Dear colleague,

On one sheet of a circular conical intersection the nuclear wave function leaves the apex as a power $r^s$ of the distance from it, and the geometric phase and the diagonal correction together set the exponent. I derive it for you in eight problems, the last two of which treat the lower sheet of a model Na₃ molecule.

My premises are these. Two nuclear coordinates, $x=r\cos\varphi$ and $y=r\sin\varphi$, share one mass $M$. The electronic space is spanned by two real, orthonormal states that do not depend on the geometry, so the full wave function $\Psi$ is a two-component column, single-valued in $x$ and $y$. The Hamiltonian is

$$H=-\frac{\hbar^2}{2M}\nabla^2+\frac12M\omega^2r^2+\kappa r\,U(\varphi),\qquad U=\begin{pmatrix}\cos\varphi&\sin\varphi\\ \sin\varphi&-\cos\varphi\end{pmatrix},\tag{1}$$

with a slope $\kappa>0$, a vibrational frequency $\omega$ and $\nabla^2=\partial_r^2+r^{-1}\partial_r+r^{-2}\partial_\varphi^2$. Spin, overall rotation and the exchange symmetry of the nuclei are left out. I call a wave function admissible if its norm and its kinetic energy are both finite.

## Problem 1. The sheets and the sign change

*Find the two potential sheets and their real electronic eigenvectors. Which angular dependence may the nuclear function have on the lower sheet?*

**Solution.** The addition theorems give $U\chi_\pm=\pm\chi_\pm$ for the orthonormal vectors

$$\chi_+=\begin{pmatrix}\cos(\varphi/2)\\ \sin(\varphi/2)\end{pmatrix},\qquad \chi_-=\begin{pmatrix}-\sin(\varphi/2)\\ \cos(\varphi/2)\end{pmatrix}.$$

The sheets are therefore $V_\pm=\tfrac12M\omega^2r^2\pm\kappa r$. They meet at $r=0$, the apex, which I take as the zero of energy. Their slope there is independent of $\varphi$, so the cone is circular. The lower sheet has a ring of minima of radius $r_0=\kappa/(M\omega^2)$, lying below the apex by the Jahn–Teller energy $E_{\rm JT}=\kappa^2/(2M\omega^2)$.

When you carry $\varphi$ once around the apex, both vectors change sign: $\chi_\pm(\varphi+2\pi)=-\chi_\pm(\varphi)$. This is the geometric phase $\pi$. A state on the lower sheet has the form $\Psi=\psi(r,\varphi)\chi_-$, and since $\Psi$ is single-valued, the nuclear function $\psi$ has to change sign as well. Its angular components are

$$\psi=R(r)\,\frac{e^{ij\varphi}}{\sqrt{2\pi}},\qquad j=\pm\tfrac12,\pm\tfrac32,\dots\tag{2}$$

If you prefer the single-valued electronic vector $e^{i\varphi/2}\chi_-$, the nuclear factor carries the integer index $j-\tfrac12$ instead. The product $\Psi$ and the radial function $R$ are unchanged, so the behaviour of $R$ at the apex is independent of this choice.

## Problem 2. The equation on one sheet

*Restrict $\Psi$ to the form $\psi\chi_-$ and project $H\Psi=E\Psi$ on $\chi_-$. Collect all terms proportional to $1/r^2$.*

**Solution.** The electronic vectors do not depend on $r$, and their angular derivatives are

$$\partial_\varphi\chi_-=-\tfrac12\chi_+,\qquad \partial_\varphi\chi_+=\tfrac12\chi_-.\tag{3}$$

Hence $\partial_\varphi^2\chi_\pm=-\tfrac14\chi_\pm$, and the product rule gives

$$\nabla^2(\psi\chi_-)=\left(\nabla^2\psi-\frac{\psi}{4r^2}\right)\chi_--\frac{\partial_\varphi\psi}{r^2}\,\chi_+ .$$

The projection on $\chi_-$ removes the last term. Multiplied by $-\hbar^2/2M$, the term $-\psi/4r^2$ becomes a repulsive potential, the diagonal correction

$$W(r)=\frac{\hbar^2}{2M}\,|\nabla\chi_-|^2=\frac{\hbar^2}{8Mr^2}.$$

With (2), the angular kinetic energy adds $\hbar^2j^2/(2Mr^2)$, and the radial equation is

$$-\frac{\hbar^2}{2M}\left(R''+\frac{R'}{r}\right)+\frac{\hbar^2\,(j^2+\frac14)}{2Mr^2}\,R+V_-R=ER.\tag{4}$$

The phase enters (4) through the allowed values of $j$, and the diagonal correction through the $\tfrac14$. The expectation value of the operator in (4) equals that of $H$ in the state $\psi\chi_-$. By the variational principle, its lowest eigenvalue is an upper bound on the lowest eigenvalue of (1) with the same $j$.

## Problem 3. The power at the apex

*Solve (4) near $r=0$ and decide which of the two solutions is admissible.*

**Solution.** Measure lengths in $\ell=\sqrt{\hbar/(M\omega)}$ and energies in $\hbar\omega$, with $\rho=r/\ell$, $\varepsilon=E/\hbar\omega$ and $g=\kappa\ell/\hbar\omega$. From here on $R$ is a function of $\rho$, normalised by $\int_0^\infty R^2\rho\,d\rho=1$. Write $s^2$, with $s\ge0$, for the coefficient of $\hbar^2/(2Mr^2)$. Equation (4) becomes

$$\left(D+\frac{s^2}{2\rho^2}-g\rho\right)R=\varepsilon R,\qquad D=-\frac12\left(\frac{d^2}{d\rho^2}+\frac1\rho\frac{d}{d\rho}\right)+\frac{\rho^2}{2}.\tag{5}$$

Insert $R=A\rho^p\sum_{n\ge0}c_n\rho^n$ with $c_0=1$ and $c_n=0$ for $n<0$. Equal powers of $\rho$ give

$$\left[(p+n)^2-s^2\right]c_n=-2\varepsilon c_{n-2}-2g\,c_{n-3}+c_{n-4}.$$

For $n=0$ this demands $p=\pm s$. For $p=s$ the bracket is $n(n+2s)$, which is positive for $n\ge1$, so the recurrence fixes every coefficient. In particular $c_1=0$, and

$$R=A\rho^s\left[1-\frac{\varepsilon}{2(s+1)}\rho^2-\frac{2g}{3(2s+3)}\rho^3+O(\rho^4)\right].\tag{6}$$

The origin is a regular singular point and (5) has no other finite singular point, so by the theorem of Fuchs the series converges for all $\rho$. The amplitude $A$ cannot be zero, because $R$ would then vanish identically; I choose $A>0$.

Reduction of order gives the second solution as $R\int d\rho/(\rho R^2)$. It starts as $\rho^{-s}$ for $s>0$ and as $\ln\rho$ for $s=0$. For $s<1$ it is square-integrable at the origin with the weight $\rho\,d\rho$, so the norm does not exclude it. The kinetic energy, with the diagonal correction counted in it, is

$$T=\frac12\int\left(R'^2+\frac{s^2R^2}{\rho^2}\right)\rho\,d\rho .$$

For $\rho^{-s}$ the integrand is $2s^2\rho^{-2s-1}$, and for $\ln\rho$ with $s=0$ it is $1/\rho$; both integrals diverge at the origin. For $\rho^s$ the integral from $0$ to a radius $\rho_c$ has the finite value $s\rho_c^{2s}$. The admissible solution is therefore (6):

$$R\propto r^s,\qquad s=\sqrt{j^2+\tfrac14}.\tag{7}$$

The exponent contains neither the mass, nor the energy, nor the slope of the cone, which first appears in (6) at relative order $\rho^3$. On the upper sheet $\partial_\varphi^2\chi_+=-\tfrac14\chi_+$ gives the same correction and $g$ changes sign, so (7) holds there too.

## Problem 4. Separating the two effects

*Find the exponent of the lowest state when the phase and the diagonal correction are each kept or dropped.*

**Solution.** Dropping the phase means that we require $\psi$ itself to be single-valued, so that $j$ is an integer. Dropping the correction means that we delete $W$. With $\eta=1$ if $W$ is kept and $\eta=0$ if it is dropped, all four treatments lead to (5) with

$$s=\sqrt{j^2+\eta/4}.$$

For any fixed $R$, the expectation value of the operator in (5) grows with $s^2$. The lowest state of each treatment therefore belongs to the smallest allowed $|j|$.

| Treatment | Lowest $j$ | Degeneracy | Lowest $s$ | Next $s$ |
|---|---|---|---|---|
| Neither term | $0$ | 1 | $0$ | $1$ |
| Phase alone | $\pm\frac12$ | 2 | $\frac12$ | $\frac32$ |
| Correction alone | $0$ | 1 | $\frac12$ | $\sqrt5/2$ |
| Both | $\pm\frac12$ | 2 | $1/\sqrt2$ | $\sqrt{10}/2$ |

Each effect contributes $\tfrac14$ to the lowest $s^2$, so together they give $s=1/\sqrt2$. The two middle rows have the same radial equation for their lowest state, and hence the same lowest energy and the same density. You can tell them apart by the degeneracy of that level and by the next value of $s$.

The table rests on the premises of (1), on the restriction to one sheet and on the requirement of finite kinetic energy. It holds for every $\kappa>0$ and every $M$.

## Problem 5. What the exponent controls

*Find the probability that the nuclei lie within $\rho_c$ of the apex. Can the diagonal correction be added afterwards by first-order perturbation theory?*

**Solution.** Squaring (6) and integrating with the weight $\rho\,d\rho$ gives

$$P(\rho_c)=P_0\left[1-\frac{\varepsilon\rho_c^2}{s+2}+O(\rho_c^3)\right],\qquad P_0=\frac{A^2\rho_c^{2s+2}}{2s+2}.\tag{8}$$

With neither term the density $|\psi|^2$ is finite at the apex and $P_0\propto\rho_c^2$. With one term the density vanishes as $r$, and $P_0\propto\rho_c^3$. With both it vanishes as $r^{\sqrt2}$, and $P_0\propto\rho_c^{2+\sqrt2}$. If you halve the radius, you divide $P_0$ by 4, by 8 and by 10.7 in the three cases. For $s=\tfrac12$ and $s=1/\sqrt2$ the function $R$ reaches zero with an infinite slope, since $R'\simeq sA\rho^{s-1}$.

In units of $\hbar\omega$ the first-order shift due to $W$ is $\int R^2\,d\rho/(8\rho)$. For $s>0$ the leading term of (6) contributes $A^2\rho_c^{2s}/(16s)$ from the disc, which is finite. For $s=0$ the range from $\rho_1$ to $\rho_c$ contributes $(A^2/8)\ln(\rho_c/\rho_1)$, which diverges as $\rho_1\to0$. The first-order shift thus exists for the lowest state with the phase, and it is infinite for the lowest state without the phase.

## Problem 6. Restoring the second sheet

*Keep the term that the projection removed in Problem 2. Does the exponent $1/\sqrt2$ survive?*

**Solution.** Write

$$\Psi=\frac{e^{ij\varphi}}{\sqrt{2\pi}}\left(R_-\chi_-+iR_+\chi_+\right),$$

with $j$ as in (2). By (3), the operator $-\partial_\varphi^2$ acts on the pair $(R_-,R_+)$ as the matrix

$$\begin{pmatrix}j^2+\frac14&j\\ j&j^2+\frac14\end{pmatrix}.$$

Its diagonal elements give the $1/r^2$ term of (4). Its off-diagonal elements are multiplied by the same $1/r^2$, so they enter the equation for the exponent at the same order. The eigenvalues are $(j-\tfrac12)^2$ and $(j+\tfrac12)^2$, and they belong to the combinations $a=(R_--R_+)/\sqrt2$ and $b=(R_-+R_+)/\sqrt2$. In these variables (1) becomes

$$\left(D+\frac{(j-\frac12)^2}{2\rho^2}\right)a-g\rho\,b=\varepsilon a,\qquad \left(D+\frac{(j+\frac12)^2}{2\rho^2}\right)b-g\rho\,a=\varepsilon b.\tag{9}$$

The coupling $g\rho$ is three powers of $\rho$ above the singular terms and does not affect the equation for the exponents. For $j=\tfrac12$ the argument of Problem 3 then gives $a=a(0)+O(\rho^2)$ and $b=O(\rho)$: the exponents are 0 and 1. The state with $j=-\tfrac12$ is the complex conjugate, because $H$ is real.

At the apex $R_-=-R_+=a(0)/\sqrt2$. Since $e^{i\varphi/2}(\chi_--i\chi_+)$ is the constant column with entries $-i$ and $1$, the function $\Psi$ has the same limit from every direction. Whenever $a(0)\ne0$, the density at the apex is finite and shared equally between the sheets. With $\int(a^2+b^2)\rho\,d\rho=1$, the leading probability is then $P_0$ of (8) with $s=0$ and $A=|a(0)|$. The exponent $1/\sqrt2$ is thus a property of the single-surface equation (4), and it does not survive the coupling to the second sheet.

## Problem 7. A cone for Na₃

*Model Na₃ as three atoms of mass $m$ = 22.99 amu near an equilateral triangle, each with one valence orbital and one electron. Take the orbitals as orthonormal and free of derivative couplings, and the electrons as independent. Assume a hopping element $-t+\lambda\delta$ across a bond stretched by $\delta$, with $t>0$ and an assumed slope $\lambda$ = 0.25 eV/Å. Assume an elastic energy $\frac12m\omega^2r^2$ with an assumed quantum $\hbar\omega$ = 10 meV, and hold the breathing coordinate fixed. Derive (1), keeping the electronic energy to first order in the displacements.*

**Solution.** Describe the molecular plane by complex numbers, and place atom $n=0,1,2$ in the direction $e^{i\theta_n}$ from the centre, with $\theta_n=2\pi n/3$. Displace it by

$$u_n=-\frac{r}{\sqrt3}\,e^{i(\varphi-\theta_n)}.$$

The displacements sum to zero, so the centre of mass stays at rest. The kinetic energy is $\tfrac12m\sum_n|\dot u_n|^2=\tfrac12m(\dot x^2+\dot y^2)$, which gives $M=m$.

With indices taken modulo 3, the side opposite atom $n$ points along $ie^{i\theta_n}$, and its vector changes by $u_{n+1}-u_{n-1}=ire^{i(\varphi-\theta_n)}$. The component of this change along the side is the elongation

$$\delta_n=r\cos(\varphi-2\theta_n)=r\cos(\varphi+\theta_n),\qquad \delta_0+\delta_1+\delta_2=0.$$

The apex is therefore the equilateral geometry, and at a distance $r$ from it no side has changed by more than $r$, to first order.

At $r=0$ the orbital $(1,1,1)/\sqrt3$ has the energy $-2t$ and holds two electrons. Its first-order shift, $\tfrac23\lambda\sum_n\delta_n$, vanishes. The third electron occupies the degenerate pair $(2,-1,-1)/\sqrt6$ and $(0,1,-1)/\sqrt2$, of energy $t$. Within this pair the change of the hopping elements has the matrix

$$\lambda\begin{pmatrix}\delta_0&(\delta_2-\delta_1)/\sqrt3\\ (\delta_2-\delta_1)/\sqrt3&-\delta_0\end{pmatrix}=\lambda r\,U(\varphi).$$

Apart from a constant, which absorbs $t$, this is (1) with $\kappa=\lambda$. The scales are $\ell$ = 0.135 Å and $g$ = 3.37. The ring of minima has the radius $r_0$ = 0.455 Å and lies $E_{\rm JT}$ = 56.8 meV below the apex. These values, and all that follow, rest on the assumed parameters and belong to the model.

## Problem 8. The lower sheet of the model Na₃ at its apex

*For each treatment, find the lowest energy, the amplitude $A$ and the leading probability $P_0$ of finding the molecule within $r_c$ = 0.01 Å of the equilateral geometry. Compare with the lowest two-sheet state of $j=\frac12$.*

**Solution.** For one sheet, expand $R=\sum_nv_nF_n$ in orthonormal functions that carry the power (7) or its counterpart from Problem 4:

$$F_n=\frac{\beta}{N_n}(\beta\rho)^s\,e^{-\beta\rho/2}L_n^{(2s+1)}(\beta\rho),\qquad N_n^2=\frac{\Gamma(n+2s+2)}{n!}.$$

Here $L_n^{(\alpha)}$ is the associated Laguerre polynomial. I diagonalise the operator of (5) in the first 40 of these functions, with the scale $\beta$ = 14. Since $L_n^{(2s+1)}(0)=N_n^2/\Gamma(2s+2)$, the normalised lowest eigenvector gives

$$A=\frac{\beta^{s+1}}{\Gamma(2s+2)}\left|\sum_nv_nN_n\right|.$$

For two sheets, expand $a$ in $f_n=\sqrt2\,e^{-\rho^2/2}L_n^{(0)}(\rho^2)$ and $b$ in $h_n=\sqrt{2/(n+1)}\,\rho\,e^{-\rho^2/2}L_n^{(1)}(\rho^2)$. These solve (9) for $j=\tfrac12$ and $g=0$, with $\varepsilon=2n+1$ and $\varepsilon=2n+2$ respectively. The coupling follows from $\rho f_n=\sqrt{n+1}\,h_n-\sqrt n\,h_{n-1}$. I diagonalise in the lowest 40 of these functions, and $a(0)$ is $\sqrt2$ times the sum of the coefficients of the $f_n$.

With $\rho_c=r_c/\ell$ = 0.0742, equation (8) gives the last column of the table. Energies are measured from the apex.

| Treatment | $s$ | $E$ (meV) | $A$ | $P_0$ |
|---|---|---|---|---|
| Neither term | $0$ | -51.950 | 0.0120 | 3.9 × 10⁻⁷ |
| Phase alone or correction alone | $\frac12$ | -51.820 | 0.0164 | 3.7 × 10⁻⁸ |
| Both | $1/\sqrt2$ | -51.691 | 0.0173 | 1.2 × 10⁻⁸ |
| Two sheets | $0$ | -51.692 | 0.00711 | 1.4 × 10⁻⁷ |

Among the three single-sheet rows, the second term in the bracket of (8) is largest in the first, where it adds 1.4 percent.

Including both terms raises the lowest energy by 0.26 meV, which is 2.6 percent of the vibrational quantum. The same step divides $P_0$ by 33, whereas either term alone divides it by 11.

The two-sheet energy lies 7.3 × 10⁻⁴ meV below the single-sheet energy with both terms, in agreement with the bound of Problem 2. Its $P_0$ is larger by a factor of 11, and by (8) this factor grows as $r_c^{-\sqrt2}$ when you shrink the disc. On the lower sheet of the model Na₃, with the phase and the correction both kept, the nuclear function vanishes at the equilateral geometry as $r^{1/\sqrt2}$ and its density as $r^{\sqrt2}$, while the two-sheet state has a finite density there, half of it on each sheet.

The two-sheet curve runs parallel to the curve with neither term when I plot the leading probability $P_0$ of the lowest state against $r_c$ on logarithmic axes, for the model Na₃ with $g$ = 3.37 and $\ell$ = 0.135 Å. Both have the slope $2s+2=2$, whereas on one sheet either term alone gives the slope 3 and the two together give $2+\sqrt2$. As you shrink the disc, the single-sheet result with both terms therefore falls ever further below the two-sheet result, although their energies nearly coincide.

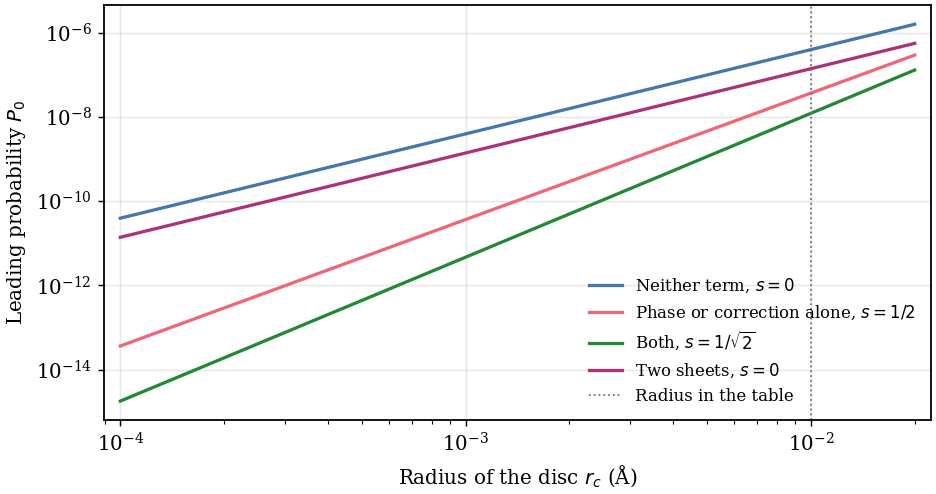

